# The Středa formula

## 1. Premises and conventions

Independent electrons of charge $-e$ ($e>0$) move in the $xy$ plane at zero temperature, in a field $B\hat z$ of either sign. Their number per area is $n$, their charge density is $\rho=-en$, and their magnetic moment per area along $z$ is $M$. The conductivity is defined by $j_i=\sigma_{ij}E_j$.

- **P1.** $H$ is a bounded lattice Hamiltonian with hopping of finite range. The field enters through Peierls phases and, optionally, an on-site Zeeman term.
- **P2.** The system has no edges and is periodic or statistically homogeneous. $\mathrm{Tr}\,X/A$ is the trace per area for $A\to\infty$.
- **P3.** The chemical potential $\mu$ lies in a spectral gap and stays in it over an interval of fields around $B$.

The velocity is $\mathbf v=(i/\hbar)[H,\mathbf r]$. The resolvent is $G(z)=(z-H)^{-1}$, with $G'=dG/dz=-G^2$ and $G^\pm=G(\varepsilon\pm i0)$.

Let the contour $C$ enclose the spectrum below $\mu$ counterclockwise, crossing the real axis at $\mu$. By Cauchy's theorem,

$$n=\frac{1}{2\pi iA}\oint_C \mathrm{Tr}\,G(z)\,dz. \tag{1}$$

By P3, $C$ keeps a finite distance from the spectrum. With P1, the Combes–Thomas estimate then makes $G(\mathbf r,\mathbf r')$ decay exponentially with $|\mathbf r-\mathbf r'|$ for $z$ on $C$.

## 2. Conductivity in a gap

Let $l,m$ label eigenstates of $H$, with energies $\varepsilon_l$ and occupations $f_l=0$ or $1$. Switch on the perturbation $eE_y\,y\,e^{\eta t}$ with $\eta\to0^+$. To first order, the von Neumann equation for the one-particle density matrix $D$ gives

$$\delta D_{ml}=eE_y\,y_{ml}\,\frac{f_l-f_m}{\varepsilon_l-\varepsilon_m+i\hbar\eta}.$$

A nonzero term has one level on each side of the gap, so $\eta$ can be set to zero. The definition of $\mathbf v$ gives $y_{ml}=i\hbar v^y_{ml}/(\varepsilon_l-\varepsilon_m)$. Inserting both in $j_x=-(e/A)\,\mathrm{Tr}(v_x\,\delta D)$ yields the Kubo formula

$$\sigma_{xy}=-\frac{i\hbar e^2}{A}\sum_{l,m}\frac{(f_l-f_m)\,v^x_{lm}v^y_{ml}}{(\varepsilon_l-\varepsilon_m)^2}
=\frac{2\hbar e^2}{A}\sum_{l\ \rm filled}\ \sum_{m\ \rm empty}\frac{\mathrm{Im}\,(v^x_{lm}v^y_{ml})}{(\varepsilon_l-\varepsilon_m)^2}. \tag{2}$$

The same steps hold for any pair of directions. Exchanging $l$ and $m$ shows that $\sigma_{ij}=-\sigma_{ji}$. Hence $\sigma_{xx}=\sigma_{yy}=0$ and $\sigma_{yx}=-\sigma_{xy}$.

## 3. First route: Faraday's law and continuity

Change the field by a small $\delta B$ in a large region, slowly in space and time. For this section add a premise of locality: the current is the response (2) to the local electric field, plus a magnetisation current $\nabla\times(M\hat z)$.

The magnetisation current has no divergence. The rest is $j_x=\sigma_{xy}E_y$, $j_y=-\sigma_{xy}E_x$. Continuity, followed by Faraday's law $\partial_xE_y-\partial_yE_x=-\partial_tB$, gives to first order

$$\partial_t\rho=-\nabla\cdot\mathbf j=-\sigma_{xy}\,(\partial_xE_y-\partial_yE_x)=\sigma_{xy}\,\partial_tB.$$

Integration over time gives $\delta\rho=\sigma_{xy}\,\delta B$. By the adiabatic theorem the states below the gap stay filled and those above stay empty. The final state is therefore the equilibrium state at the same $\mu$, the extra charge having flowed in from outside the region. With $\rho=-en$,

$$\sigma_{xy}=-e\left(\frac{\partial n}{\partial B}\right)_\mu. \tag{3}$$

Sections 4 and 5 derive (3) from P1–P3 without the premise of locality.

## 4. Second route: Fermi-surface and Fermi-sea terms

Abbreviate $\langle X,Y\rangle=\mathrm{Tr}(v_xXv_yY)$ and $\delta_\varepsilon=\delta(\varepsilon-H)$. Equation (2) can be written in Bastin's form,

$$\sigma_{xy}=\frac{i\hbar e^2}{A}\int_{-\infty}^{\mu}d\varepsilon\,\Big[\langle (G^+)',\delta_\varepsilon\rangle-\langle\delta_\varepsilon,(G^-)'\rangle\Big].$$

In the eigenbasis the first term gives the part of (2) with $f_l$ and the second the part with $f_m$. Pairs of filled levels cancel between the two.

Define

$$S=\langle G^+,G^-\rangle-\tfrac12\langle G^+,G^+\rangle-\tfrac12\langle G^-,G^-\rangle,$$

$$W(z)=\langle G',G\rangle-\langle G,G'\rangle=\langle G,G^2\rangle-\langle G^2,G\rangle.$$

Insert $\delta_\varepsilon=(G^--G^+)/2\pi i$. The square bracket, multiplied by $2\pi i$, becomes

$$\langle (G^+)',G^-\rangle+\langle G^+,(G^-)'\rangle-\langle (G^+)',G^+\rangle-\langle G^-,(G^-)'\rangle
=\frac{dS}{d\varepsilon}+\frac{W(\varepsilon-i0)-W(\varepsilon+i0)}{2}.$$

The equality follows from the product rule. Since $S\to0$ as $\varepsilon\to-\infty$, the derivative integrates to $S(\mu)$. The two $W$ terms run along the lower and upper sides of $C$. Thus $\sigma_{xy}=\sigma^{I}_{xy}+\sigma^{II}_{xy}$, with

$$\sigma^{I}_{xy}=\frac{\hbar e^2}{2\pi A}\,S(\mu),\qquad
\sigma^{II}_{xy}=\frac{\hbar e^2}{4\pi A}\oint_C W(z)\,dz. \tag{4}$$

The Fermi-surface term $\sigma^I_{xy}$ depends on the resolvents at $\mu$. In a gap $G^+(\mu)=G^-(\mu)$, so $S(\mu)=0$ and $\sigma_{xy}$ equals the Fermi-sea term $\sigma^{II}_{xy}$.

As a check, a filled $l$ and an empty $m$ contribute to $W$ the product $v^x_{lm}v^y_{ml}$ times

$$\frac{1}{(z-\varepsilon_m)(z-\varepsilon_l)^2}-\frac{1}{(z-\varepsilon_m)^2(z-\varepsilon_l)}.$$

The residue at $\varepsilon_l$ is $-2/(\varepsilon_l-\varepsilon_m)^2$, which in (4) restores the corresponding term of (2).

## 5. The Fermi-sea term as a field derivative

**Phases.** Add a uniform $\delta B$ in the symmetric gauge. Each matrix element $H(\mathbf r,\mathbf r')$ gains the Peierls factor $e^{i\varphi(\mathbf r,\mathbf r')}$, where

$$\varphi(\mathbf r,\mathbf r')=-\frac e\hbar\int_{\mathbf r'}^{\mathbf r}\delta\mathbf A\cdot d\mathbf l=\frac{e\,\delta B}{2\hbar}\,(\mathbf r\times\mathbf r')_z$$

along the straight path. For any operator write $\tilde X(\mathbf r,\mathbf r')=e^{i\varphi(\mathbf r,\mathbf r')}X(\mathbf r,\mathbf r')$. With $L=z-H$, the new resolvent is $\tilde L^{-1}$.

**Trial inverse.** In the product $\tilde L\tilde G$ the phases combine as

$$\varphi(\mathbf r,\mathbf r')+\varphi(\mathbf r',\mathbf r'')=\varphi(\mathbf r,\mathbf r'')+\frac{e\,\delta B}{2\hbar}\big[(\mathbf r-\mathbf r')\times(\mathbf r'-\mathbf r'')\big]_z.$$

The last term contains differences of positions, which the finite range of $L$ and the decay of $G$ confine. Its exponential can therefore be expanded in $\delta B$. Since $(x-x')X(\mathbf r,\mathbf r')$ is the matrix element of $[x,X]$,

$$\tilde L\tilde G=1+\tilde R,\qquad R=\frac{ie\,\delta B}{2\hbar}\big([x,L][y,G]-[y,L][x,G]\big)+O(\delta B^2).$$

The commutators are $[x,L]=-i\hbar v_x$ and $[x,G]=-G[x,L]G=i\hbar\,Gv_xG$, and likewise for $y$. Hence

$$R=\frac{ie\hbar\,\delta B}{2}\,(v_xGv_yG-v_yGv_xG)+O(\delta B^2).$$

**Trace.** The new resolvent is $\tilde G(1+\tilde R)^{-1}=\tilde G-\tilde G\tilde R+O(\delta B^2)$. On the diagonal the phases drop out, because $\varphi$ is antisymmetric in its arguments. The trace thus changes by $-\mathrm{Tr}(GR)$, and cyclic permutation gives

$$\frac{\partial}{\partial B}\mathrm{Tr}\,G=-\frac{ie\hbar}{2}\,W(z). \tag{5}$$

A Zeeman term $Z\,\delta B$ adds $\mathrm{Tr}(GZG)=-\frac{d}{dz}\mathrm{Tr}(ZG)$ to the right side. This derivative integrates to zero around $C$.

**Result.** By P3 the contour can be held fixed while $B$ varies. Equations (1), (5) and (4) then give

$$-e\left(\frac{\partial n}{\partial B}\right)_\mu=\frac{\hbar e^2}{4\pi A}\oint_CW\,dz=\sigma^{II}_{xy}.$$

Together with $\sigma^I_{xy}=0$, this proves (3).

## 6. Maxwell relation

Let $\omega(\mu,B)$ be the grand potential per area, taken to be differentiable in $B$, so that $d\omega=-n\,d\mu-M\,dB$. Inside the gap $n$ does not depend on $\mu$. For two values $\mu_0$ and $\mu$ in the gap, therefore,

$$\omega(\mu,B)=\omega(\mu_0,B)-(\mu-\mu_0)\,n(B).$$

Differentiation with respect to $B$ gives $M(\mu)=M(\mu_0)+(\mu-\mu_0)\,\partial n/\partial B$. The magnetisation is linear in $\mu$ across the gap, with slope $\partial M/\partial\mu=\partial n/\partial B$. Combining this with (3) gives the **Středa formula**, valid under P1–P3 at zero temperature:

$$\boxed{\ \sigma_{xy}=-e\left(\frac{\partial n}{\partial B}\right)_\mu=-e\left(\frac{\partial M}{\partial\mu}\right)_B\ } \tag{6}$$

## 7. Quantisation

Take a periodic lattice of cell area $A_0$, with rational flux $\Phi=eBA_0/h=p/q$ per cell, in lowest terms. By the magnetic Bloch theorem each band holds one state per $q$ cells. With $J$ bands filled, $nA_0=J/q$.

Choose a second flux $p'/q'$ with $p'q-pq'=1$. The replacement $(p',q')\to(p'+p,\,q'+q)$ preserves this condition, so such fractions come arbitrarily close to $p/q$. Once they lie in the interval of P3,

$$\frac{\Delta(nA_0)}{\Delta\Phi}=\frac{J'/q'-J/q}{1/(qq')}=J'q-Jq',$$

which is an integer. The derivative exists by Section 5, and a convergent sequence of integers has an integer limit $\nu$. Therefore

$$\left(\frac{\partial n}{\partial B}\right)_\mu=\nu\,\frac eh,\qquad \sigma_{xy}=-\nu\,\frac{e^2}{h}.$$

## 8. Illustration: gap shift in an odd-layer magnetic film

**Model.** Represent an odd-layer film of the MnBi₂Te₄ type by the following assumptions; the results belong to this model. The layers are magnetised alternately up and down, so the two outer layers are parallel. Each surface carries one Dirac cone, and the two cones are uncoupled and have the same mass term $\Delta>0$:

$$H=u\,(\pi_x\tau_x+\pi_y\tau_y)+\Delta\,\tau_z,\qquad \boldsymbol\pi=\mathbf p+e\mathbf A.$$

Here $\tau_i$ are Pauli matrices, $u$ is a speed, and there is no Zeeman term. The cones are taken as the low-energy part of a lattice model obeying P1, whose remaining levels lie in equal numbers above and below the gap.

**Conductivity.** At $B=0$ the bands are $\pm\varepsilon_k$, with $\varepsilon_k=\sqrt{\Delta^2+\hbar^2u^2k^2}$ and projectors $P_\pm=(1\pm H/\varepsilon_k)/2$. The numerator in (2) is $u^2\,\mathrm{Im}\,\mathrm{Tr}(P_-\tau_xP_+\tau_y)=-u^2\Delta/\varepsilon_k$. One cone contributes

$$2\hbar e^2\int\frac{d^2k}{(2\pi)^2}\,\frac{-u^2\Delta}{4\varepsilon_k^3}=-\frac{e^2}{2h},$$

and the two together give $\sigma_{xy}=-e^2/h$.

**Level count.** For $\pi_\pm=\pi_x\pm i\pi_y$ one has $[\pi_-,\pi_+]=2\hbar eB$. For $B>0$, $\pi_-$ is therefore a lowering operator. The state annihilated by it, placed in the lower spinor component, has energy $-\Delta$. For $B<0$ the roles of $\pi_\pm$ are exchanged and this unpaired level lies at $+\Delta$. The other levels come in pairs,

$$\pm\varepsilon_N=\pm\sqrt{\Delta^2+2N\hbar e|B|u^2},\qquad N=1,2,\dots$$

Each level holds $e|B|/h$ states per area and per cone.

The total number of lattice states does not depend on $B$. The excess over the half-filling density $n_0$ is thus half the difference between the numbers of states per area below and above $\mu$. For $|\mu|<\Delta$ the pairs $\pm\varepsilon_N$ cancel in this difference, as do the remaining lattice levels, and the two unpaired levels leave

$$n-n_0=\tfrac12\cdot2\cdot\frac{e|B|}{h}\,\mathrm{sgn}B=\frac{eB}{h}.$$

Hence $-e\,\partial n/\partial B=-e^2/h$. This agrees with the Kubo result, as (6) requires, and $\nu=1$.

**Numbers.** Assume $\Delta$ = 20 meV and $u$ = 4 × 10⁵ m/s. Assume also a gate dielectric of thickness $d$ = 100 nm and relative permittivity $\kappa$ = 4, with capacitance per area $c_g=\kappa\varepsilon_0/d$. Holding $\mu$ fixed in the gap requires a change of gate voltage

$$\delta V_g=\frac{e\,(n-n_0)}{c_g}=-\frac{\sigma_{xy}B}{c_g}.$$

The gap extends from $-\Delta$ to $\varepsilon_1$ for $B>0$, and from $-\varepsilon_1$ to $\Delta$ for $B<0$.

The energies of the two gap edges, and of the next level beyond each, are plotted against $B$ for $\Delta$ = 20 meV and $u$ = 4 × 10⁵ m/s. The flat part of each edge is the unpaired level, which lies at $+\Delta$ for $B<0$ and at $-\Delta$ for $B>0$, while the paired levels $\pm\varepsilon_N$ move outward as $|B|$ grows. No level enters the range between $-\Delta$ and $\Delta$, so a chemical potential there stays in the gap for either sign of the field, as P3 requires.

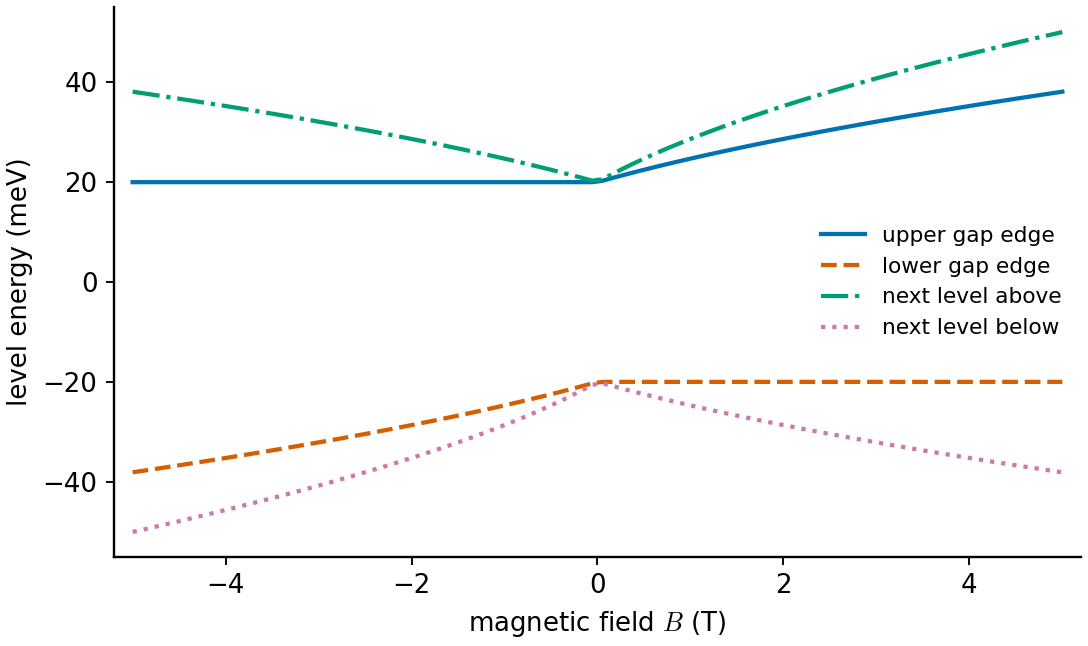

| $B$ (T) | lower edge (meV) | upper edge (meV) | $n-n_0$ (cm⁻²) | $\delta V_g$ (V) |
|---|---|---|---|---|
| −4 | −35.2 | 20.0 | −9.67 × 10¹⁰ | −0.438 |
| 0 | −20 | 20.0 | 0 | 0 |
| 4.00 | −20 | 35.2 | 9.67 × 10¹⁰ | 0.438 |

The gap moves along a straight line in the plane of field and gate voltage, with slope 0.109 V/T. This slope times $-c_g$ is $\sigma_{xy}$ = −3.87 × 10⁻⁵ S, independent of $\Delta$ and $u$. By the second equality in (6), raising $\mu$ across the zero-field gap increases $M$ by $2\Delta\,e/h$ = 1.55 × 10⁻⁶ A, or 0.167 Bohr magnetons per nm², while $n$ stays constant.